\section*{The lowest apparent water order in vapour etching of an oxide}

Hydrogen fluoride vapour etches an oxide surface that carries adsorbed water. Suppose the etch rate is proportional to the amount of that water. How steeply does the rate respond to the water pressure, and how weak can this response become? This guide derives the answer for water that adsorbs in multilayers according to Brunauer, Emmett and Teller (BET). At each \textbf{Predict} prompt, stop and write down your own answer before reading on.

\subsection*{1. Premises and conventions}

The temperature $T$ and the partial pressure of hydrogen fluoride are held fixed. The water partial pressure $p$ is varied. With $p_0$ the saturation pressure of water at $T$, the relative pressure is
\begin{equation}
x=\frac{p}{p_0},\qquad 0<x<1 .
\end{equation}

The derivation uses four premises.
\begin{enumerate}
\item The surface has equivalent adsorption sites. Each site carries a stack of $i=0,1,2,\dots$ water molecules, with no upper limit on $i$. Stacks do not interact, and molecules arrive and leave at the top of a stack.
\item The first molecule of a stack is bound to the oxide. Every higher molecule has the adsorption and desorption constants of liquid water.
\item The stacks are in adsorption equilibrium with the vapour while etching proceeds, and hydrogen fluoride does not change the water uptake.
\item The etch rate is $r=kU$. Here $U$ is the number of adsorbed water molecules per site, so that $U=1$ corresponds to one monolayer's worth of water. The factor $k$ does not depend on $x$.
\end{enumerate}

The apparent order in water is defined as the logarithmic slope
\begin{equation}
n=\left(\frac{\partial\ln r}{\partial\ln p}\right)_{T,\,p_{\mathrm{HF}}}
=\frac{d\ln U}{d\ln x}. \label{eq:def}
\end{equation}
The second equality holds because $k$ and $p_0$ are constant under the stated conditions: they add constants to $\ln r$ and $\ln p$, and these vanish on differentiation.

\subsection*{2. From stacks to the uptake}

Let $\theta_i$ be the fraction of sites that carry exactly $i$ molecules. In equilibrium, the growth of stacks from $i$ to $i+1$ molecules balances the reverse process.

\textbf{Predict.} For $i\ge 1$, what is the ratio $\theta_{i+1}/\theta_i$? Use the fact that liquid and vapour coexist at $p=p_0$.

For $i\ge1$ the balance reads $a\,p\,\theta_i=b\,\theta_{i+1}$, with adsorption constant $a$ and desorption constant $b$. By premise 2 these are the constants of the liquid. At $p=p_0$ the liquid neither grows nor shrinks, which requires $a\,p_0=b$. Hence
\begin{equation}
\frac{\theta_{i+1}}{\theta_i}=\frac{a\,p}{b}=\frac{p}{p_0}=x,\qquad i\ge1 .
\end{equation}
The first layer has its own constants $a_1$ and $b_1$. Its balance $a_1p\,\theta_0=b_1\theta_1$ gives
\begin{equation}
\theta_1=c\,x\,\theta_0,\qquad c=\frac{a_1p_0}{b_1}>0 .
\end{equation}
The dimensionless number $c$ is the BET constant. It compares binding on the bare oxide with binding on water already present. Repeated use of the ratio $x$ yields
\begin{equation}
\theta_i=c\,x^i\,\theta_0,\qquad i\ge1 .
\end{equation}

The fractions add up to one. Since $0<x<1$, the geometric series converges to $\sum_{i\ge1}x^i=x/(1-x)$, and therefore
\begin{equation}
\theta_0\left(1+\frac{cx}{1-x}\right)=1
\quad\Longrightarrow\quad
\theta_0=\frac{1-x}{1+(c-1)x}. \label{eq:bare}
\end{equation}

\textbf{Predict.} The uptake counts each stack with its height as weight. Which series is needed now?

It is $\sum_{i\ge1}i\,x^i$. Differentiating the geometric series term by term, which is allowed inside its interval of convergence, and multiplying by $x$ gives
\begin{equation}
\sum_{i\ge1}i\,x^i=x\frac{d}{dx}\left(\frac{x}{1-x}\right)=\frac{x}{(1-x)^2}.
\end{equation}
The uptake follows:
\begin{equation}
U=\sum_{i\ge1}i\,\theta_i=\frac{c\,x\,\theta_0}{(1-x)^2}
=\frac{c\,x}{(1-x)\,[1+(c-1)x]}. \label{eq:bet}
\end{equation}
This is the BET isotherm.

\subsection*{3. The apparent order}

\textbf{Predict.} The uptake is a product and quotient of simple factors. Which operation turns its logarithmic slope into a sum of simple terms?

Take the logarithm first:
\begin{equation}
\ln U=\ln c+\ln x-\ln(1-x)-\ln[1+(c-1)x].
\end{equation}
All arguments are positive, because $1+(c-1)x=(1-x)+cx>0$. Since $d/d\ln x=x\,d/dx$, differentiation gives
\begin{equation}
n=1+\frac{x}{1-x}-\frac{(c-1)x}{1+(c-1)x}.
\end{equation}
The first and last terms combine to one fraction:
\begin{equation}
n=\frac{x}{1-x}+\frac{1}{1+(c-1)x}. \label{eq:order}
\end{equation}

The two terms have separate meanings. By \eqref{eq:bare}, the fraction of covered sites is
\begin{equation}
1-\theta_0=\frac{cx}{1+(c-1)x}.
\end{equation}
Dividing $U$ by this fraction gives the mean height of the stacks on covered sites, $h=1/(1-x)$. Thus $U=(1-\theta_0)\,h$, and
\begin{equation}
\frac{d\ln(1-\theta_0)}{d\ln x}=\frac{1}{1+(c-1)x},\qquad
\frac{d\ln h}{d\ln x}=\frac{x}{1-x}.
\end{equation}
The order is the sum of a contribution from covering bare sites and one from making stacks taller.

\textbf{Predict.} Take $c>1$ and let $x$ increase. Which contribution falls, and which rises?

The covering contribution falls, because its denominator grows. The height contribution rises from zero and diverges as $x\to1$. At low pressure the sum tends to one. A minimum below one therefore requires that the fall beats the rise at first. The next step finds when this happens.

\subsection*{4. When does the order drop below one?}

Subtract one from the order and use a common denominator:
\begin{align}
n-1&=\frac{x}{1-x}-\frac{(c-1)x}{1+(c-1)x}\nonumber\\
&=\frac{x\,[\,1+(c-1)x-(c-1)(1-x)\,]}{(1-x)[1+(c-1)x]}\nonumber\\
&=\frac{x\,[\,2(c-1)x-(c-2)\,]}{(1-x)[1+(c-1)x]}. \label{eq:minusone}
\end{align}
The denominator is positive, so the bracket in the numerator decides the sign.

\textbf{Predict.} For which $c$ can this bracket be negative at some $x$ between 0 and 1?

Go through the cases.
\begin{itemize}
\item For $c>2$ the bracket is negative at small $x$. It changes sign at
\begin{equation}
x_1=\frac{c-2}{2(c-1)}, \label{eq:one}
\end{equation}
which lies between 0 and $1/2$. The order is below one for $0<x<x_1$ and above one for $x_1<x<1$.
\item For $1\le c\le2$ both $2(c-1)x$ and $2-c$ are non-negative, and they do not vanish together when $x>0$. The bracket is positive.
\item For $0<c<1$ the bracket equals $2-c-2(1-c)x$. Because $x<1$, it exceeds $2-c-2(1-c)=c>0$.
\end{itemize}
For $c\le2$ the order thus exceeds one at every $x>0$ and approaches one as $x\to0$. Its greatest lower bound is one, and no positive pressure attains it. An interior minimum below one needs $c>2$, which is assumed from here on.

\subsection*{5. Locating the minimum}

Define $s=\sqrt{c-1}$. Then $c=1+s^2$, and $c>2$ means $s>1$. Equation \eqref{eq:order} becomes
\begin{equation}
n=\frac{x}{1-x}+\frac{1}{1+s^2x}.
\end{equation}
Its derivative is
\begin{equation}
\frac{dn}{dx}=\frac{1}{(1-x)^2}-\frac{s^2}{(1+s^2x)^2}
=\frac{(1+s^2x)^2-s^2(1-x)^2}{(1-x)^2(1+s^2x)^2}.
\end{equation}

\textbf{Predict.} The numerator is a difference of squares. Which of its two factors can change sign?

The factors are
\begin{equation}
\bigl[(1+s^2x)-s(1-x)\bigr]\,\bigl[(1+s^2x)+s(1-x)\bigr].
\end{equation}
The second factor is a sum of positive terms. The first can be written as
\begin{equation}
(1+s^2x)-s(1-x)=s(s+1)\,x-(s-1),
\end{equation}
a straight line in $x$ with positive slope. It vanishes at
\begin{equation}
x_{\min}=\frac{s-1}{s(s+1)}. \label{eq:xmin}
\end{equation}
Since $s>1$, this value is positive. It is smaller than one because $s-1<s(s+1)$. The derivative is negative below $x_{\min}$ and positive above it. The order therefore falls up to $x_{\min}$ and rises afterwards, so $x_{\min}$ is the single global minimum on $0<x<1$.

\subsection*{6. The minimum value}

\textbf{Predict.} You could insert $x_{\min}$ into both fractions directly. Which relation, valid at the minimum, shortens the work?

The vanishing factor gives $1+s^2x_{\min}=s(1-x_{\min})$. One difference is then enough:
\begin{equation}
1-x_{\min}=\frac{s^2+s-s+1}{s(s+1)}=\frac{c}{s(s+1)},\qquad
1+s^2x_{\min}=\frac{c}{s+1}.
\end{equation}
The two contributions to the order are
\begin{equation}
\frac{x_{\min}}{1-x_{\min}}=\frac{s-1}{c},\qquad
\frac{1}{1+s^2x_{\min}}=\frac{s+1}{c}.
\end{equation}
Their sum is the result:
\begin{equation}
\boxed{\,n_{\min}=\frac{2s}{c}=\frac{2\sqrt{c-1}}{c}\qquad (c>2)\,} \label{eq:result}
\end{equation}

The state of the surface at this point is equally simple. Insert the same relations into \eqref{eq:bare} and \eqref{eq:bet}:
\begin{equation}
\theta_0(x_{\min})=\frac{1}{s},\qquad
U(x_{\min})=\frac{c\,x_{\min}\,s(s+1)^2}{c^2}=\frac{s^2-1}{c}=1-\frac{2}{c}. \label{eq:state}
\end{equation}
The minimum is reached at an uptake below one molecule per site, for every $c>2$.

The step from the position of the minimum, \eqref{eq:xmin}, to its value, \eqref{eq:result}, can be followed in a plot of the order $n$ against the relative pressure $x$, with $T$ and $p_{\mathrm{HF}}$ fixed and one value of $c$ for each curve. At the limiting value $c=2$ the order rises from one without a dip. For the larger values of $c$ it first falls below one, and the minimum becomes deeper and moves to lower $x$ as $c$ grows.

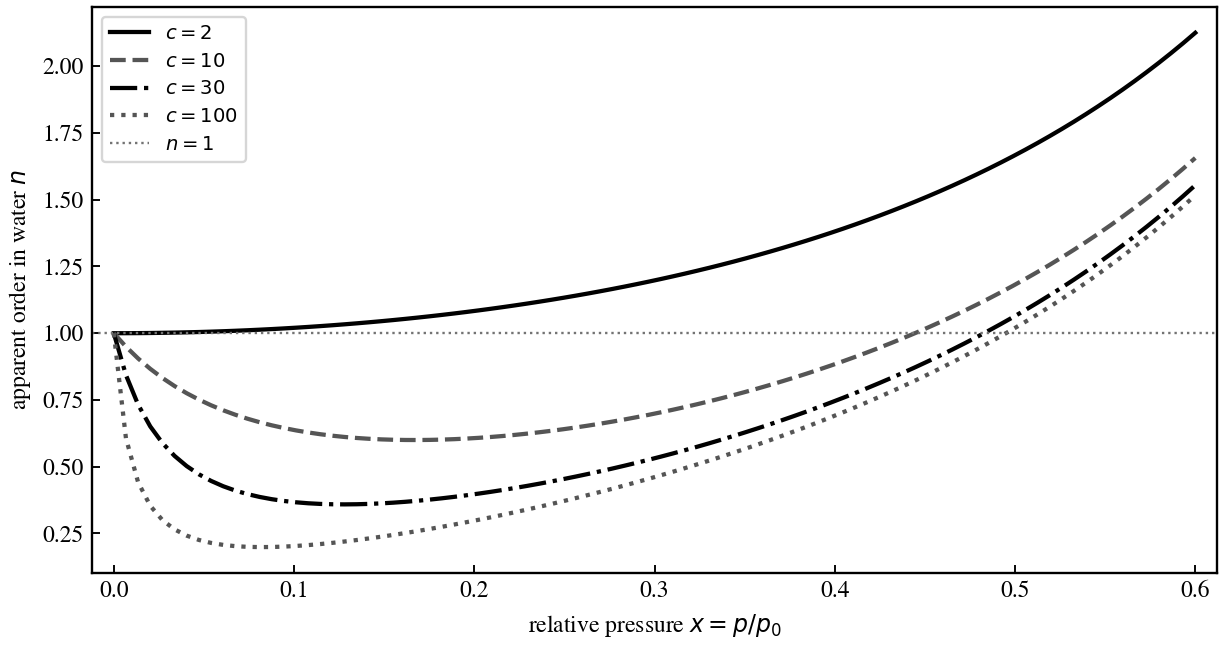

\subsection*{7. A second proof without calculus}

A result found by differentiation can be confirmed by completing a square. Write $A=1-x$ and $B=1+s^2x$. Both are positive.

\textbf{Predict.} Which combination of $A$ and $B$ is independent of $x$?

It is $s^2A+B=s^2+1=c$. Because $x/(1-x)=1/A-1$, the order obeys
\begin{align}
n+1&=\frac1A+\frac1B
=\frac{1}{c}\left(\frac1A+\frac1B\right)(s^2A+B)\nonumber\\
&=\frac{1}{c}\left(s^2+1+\frac{B}{A}+\frac{s^2A}{B}\right)
=1+\frac{B^2+s^2A^2}{c\,AB}.
\end{align}
With $B^2+s^2A^2=(B-sA)^2+2sAB$ this becomes
\begin{equation}
n=\frac{2s}{c}+\frac{(B-sA)^2}{c\,AB}. \label{eq:square}
\end{equation}
The last term is never negative. It vanishes when $B=sA$, which is the condition that led to \eqref{eq:xmin}. Location and value of the minimum are both confirmed.

\subsection*{8. From a local slope to a finite pressure step}

The order is a local slope. A pressure change in an etch process is a finite step from $x_a$ to $x_b>x_a$.

\textbf{Predict.} How does the lower bound on the slope constrain the ratio of the two rates?

Integrate the definition \eqref{eq:def} over the step:
\begin{equation}
\ln\frac{r(x_b)}{r(x_a)}=\int_{x_a}^{x_b}n(x)\,\frac{dx}{x}
>n_{\min}\ln\frac{x_b}{x_a}.
\end{equation}
The inequality is strict because $n$ equals $n_{\min}$ at a single point. Hence
\begin{equation}
\frac{r(x_b)}{r(x_a)}>\left(\frac{x_b}{x_a}\right)^{n_{\min}}. \label{eq:bound}
\end{equation}
If the whole step lies below $x_1$ of \eqref{eq:one}, then $n<1$ throughout, and the same integral shows that the rate ratio is smaller than $x_b/x_a$.

\subsection*{9. Numerical illustration: water on a dehydroxylated oxide}

Consider a model dehydroxylated oxide, that is, one whose surface hydroxyl groups have been removed. Its BET constant for water is assumed to be $c=5$. The numbers below belong to this model.

\textbf{Predict.} Compute $s$ first, then estimate the minimum order before looking.

Here $s=2$. Equations \eqref{eq:xmin} and \eqref{eq:result} give
\begin{equation}
x_{\min}=0.167,\qquad n_{\min}=0.800.
\end{equation}
By \eqref{eq:state}, the uptake at this point is 0.600 molecules per site, and a fraction 0.500 of the sites is bare. The order returns to one at $x_1=0.375$.

Now double the relative pressure from $x_a=0.1$ to $x_b=0.2$, a step that contains $x_{\min}$ and lies below $x_1$. The isotherm \eqref{eq:bet} gives uptakes of 0.3968 and 0.6944 molecules per site. With $r=kU$, the factor $k$ cancels in the ratio:
\begin{equation}
\frac{r(x_b)}{r(x_a)}=1.750.
\end{equation}
The lower bound \eqref{eq:bound} is $2^{n_{\min}}=1.741$, and the upper bound for a step below $x_1$ is 2. The computed ratio lies between them: doubling the water pressure multiplies the model's etch rate by 1.75.